## At which gate bias is hot-electron luminescence strongest?

**Question**

I am modelling an InAlN/GaN transistor held at a drain bias of 20 V. The drain current grows in proportion to the gate overdrive, while the field at the drain side of the gate falls as the overdrive rises. The light from hot electrons needs both current and field. How do I find the gate bias at which the emission peaks, and how do I know that there is just one peak?

---

**Answer**

The peak is where the relative gain in current from a small step in gate bias equals the relative loss in the field-dependent factor. With the premises below, this condition is a quadratic equation.

### Premises and conventions

All voltages are measured from the source. $V>0$ is the drain bias, $V_G$ the gate bias and $V_{th}$ the threshold voltage. The gate overdrive is $u=V_G-V_{th}$. The model assumes:

1. **Current.** $I=g\,u$, with a constant transconductance $g>0$.
2. **Field.** A region of fixed length $d$ carries a uniform field of magnitude $F$. The rest of the channel takes up the voltage $a\,u$, with a dimensionless constant $a>0$. The region therefore carries the remainder of the drain bias:
$$F=\frac{V-a u}{d}.$$
3. **Emission.** The luminescence intensity is
$$L=C\,I\,e^{-b/F},$$
where $C>0$ and the characteristic field $b>0$ are constants.

The drain bias is held fixed while the gate bias is swept. The three laws are taken to hold for $0<u<V/a$, where both the current and the field are positive.

### Step 1: write the emission in one variable

Define the voltage $B=b\,d$. Then $b/F=B/(V-au)$, and

$$L(u)=C g\,u\,\exp\!\left(-\frac{B}{V-a u}\right).$$

This vanishes at both ends of the interval. As $u\to0$, the factor $u$ goes to zero while the exponential stays finite. As $u\to V/a$ from below, the exponent goes to $-\infty$ while $u$ stays finite. Since $L$ is positive and continuous in between, it has a maximum inside the interval.

### Step 2: find the stationarity condition

The logarithm is an increasing function, so $L$ and $\ln L$ peak at the same place:

$$\ln L=\ln(Cg)+\ln u-\frac{B}{V-au}.$$

Differentiating at fixed $V$ gives

$$\frac{d\ln L}{du}=\frac1u-\frac{aB}{(V-au)^2}.$$

The first term is the relative gain in current per volt of overdrive. The second is the relative loss in the exponential factor. Setting their difference to zero gives

$$(V-au)^2=B\,a u .$$

The constants $C$ and $g$ have dropped out, so they set the height of the peak but not its position.

### Step 3: show that there is one peak

Differentiate once more:

$$\frac{d^2\ln L}{du^2}=-\frac1{u^2}-\frac{2a^2B}{(V-au)^3}.$$

Both terms are negative for $0<u<V/a$. The first derivative is therefore strictly decreasing and can cross zero at most once. Step 1 guarantees a maximum, so there is exactly one stationary point, and it is that maximum.

### Step 4: solve the quadratic

Let $y=au$. Expanding $(V-y)^2=By$ gives

$$y^2-2\left(V+\frac B2\right)y+V^2=0,$$

with the roots

$$y_\pm=V+\frac B2\pm\sqrt{\left(V+\frac B2\right)^2-V^2}
=V+\frac B2\pm\sqrt{BV+\frac{B^2}{4}} .$$

The root $y_+$ is larger than $V$, which would make the field negative, so it lies outside the interval. The product of the roots is $V^2$, hence $y_-=V^2/y_+$ lies between 0 and $V$. The peak is at

$$\boxed{\,a u_*=V+\frac B2-\sqrt{BV+\frac{B^2}{4}},\qquad B=bd\,}$$

and the gate bias itself is

$$V_{G*}=V_{th}+\frac1a\left(V+\frac B2-\sqrt{BV+\frac{B^2}{4}}\right).$$

### Step 5: read the result

**Field at the peak.** Dividing $(V-au_*)^2=B\,au_*$ by $(V-au_*)\,au_*$ gives

$$\frac{b}{F_*}=\frac{B}{V-au_*}=\frac{V-au_*}{au_*}.$$

At the peak, the exponent $b/F_*$ equals the voltage across the high-field region divided by the voltage across the rest of the channel.

**Two limits.** Writing the root as $au_*=V^2/y_+$ gives

$$a u_*=\frac{V^2}{V+B/2+\sqrt{BV+B^2/4}} .$$

For $B/V\to\infty$ the denominator approaches $B$ in ratio, so $au_*\to V^2/B$ in the same sense. For the opposite limit, use

$$\frac{V-au_*}{\sqrt{BV}}=\sqrt{1+\frac14\left(\frac BV\right)}-\frac12\sqrt{\frac BV},$$

which tends to 1 as $B/V\to0$. The high-field region then carries a voltage that approaches $\sqrt{BV}$ in ratio.

**Shift with drain bias.** Suppose that $a$, $b$, $d$ and $V_{th}$ do not depend on $V$. Differentiating the boxed result and using $\sqrt{BV+B^2/4}=\tfrac B2\sqrt{1+4\,(V/B)}$ gives

$$\frac{dV_{G*}}{dV}=\frac1a\left(1-\frac{1}{\sqrt{1+4\,(V/B)}}\right)>0 .$$

A higher drain bias moves the peak to a higher gate bias.

### Numerical illustration: a model InAlN/GaN transistor at 20 V

The device parameters are assumed values for a model transistor:

- characteristic field $b$ = 0.2 V/nm
- length of the high-field region $d$ = 200 nm
- voltage factor $a$ = 1.6
- threshold voltage $V_{th}$ = −4 V

First, $B=bd$ = 40 V. The square root in the boxed result is 34.6 V, so

$au_*$ = 20 V + 20 V − 34.6 V = 5.36 V.

Dividing by $a$ gives an overdrive $u_*$ = 3.35 V. Adding the threshold voltage gives the gate bias of maximum emission:

**$V_{G*}$ = −0.651 V.**

The high-field region carries 14.6 V, which corresponds to a field of 0.0732 V/nm. The exponent $b/F_*$ is 2.73, equal to the voltage ratio $(V-au_*)/(au_*)$ from Step 5.

The table compares the peak with half and one and a half times its overdrive, at the same drain bias:

| Overdrive | Gate bias (V) | Field (V/nm) | Current relative to peak point | Emission relative to peak |
|---|---:|---:|---:|---:|
| $u_*/2$ | −2.33 | 0.0866 | 1/2 | 0.763 |
| $u_*$ | −0.651 | 0.0732 | 1 | 1 |
| $3u_*/2$ | 1.02 | 0.0598 | 3/2 | 0.813 |

In the first row the field is higher than at the peak, but the current is halved. In the last row the current is higher, but the lower field more than cancels that gain. Near 20 V of drain bias, the model's peak moves by 0.264 V in gate bias per volt of drain bias.

The emission has a single peak, at $V_{G*}$ = −0.651 V, between the low-bias side, where the current vanishes, and the high-bias side, where the factor $e^{-b/F}$ vanishes. The curves are drawn against gate bias for $V$ = 20 V, $b$ = 0.2 V/nm, $d$ = 200 nm, $a$ = 1.6 and $V_{th}$ = −4 V. The emission is scaled to its peak, the current to its value at $u=V/a$, and the exponential factor to its limit as $u\to0$.

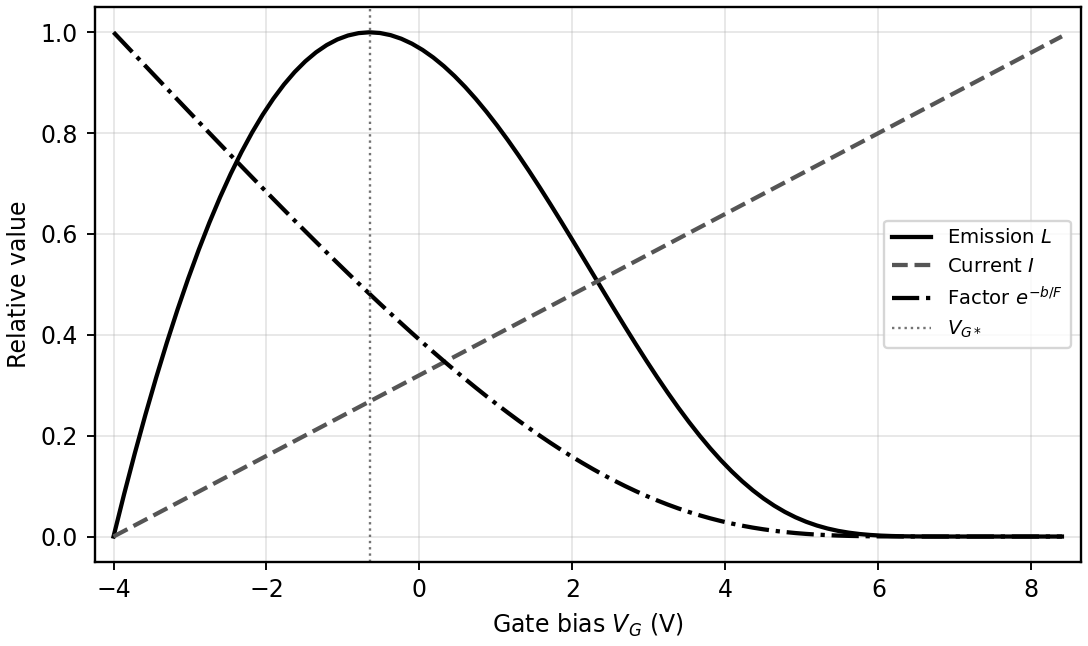

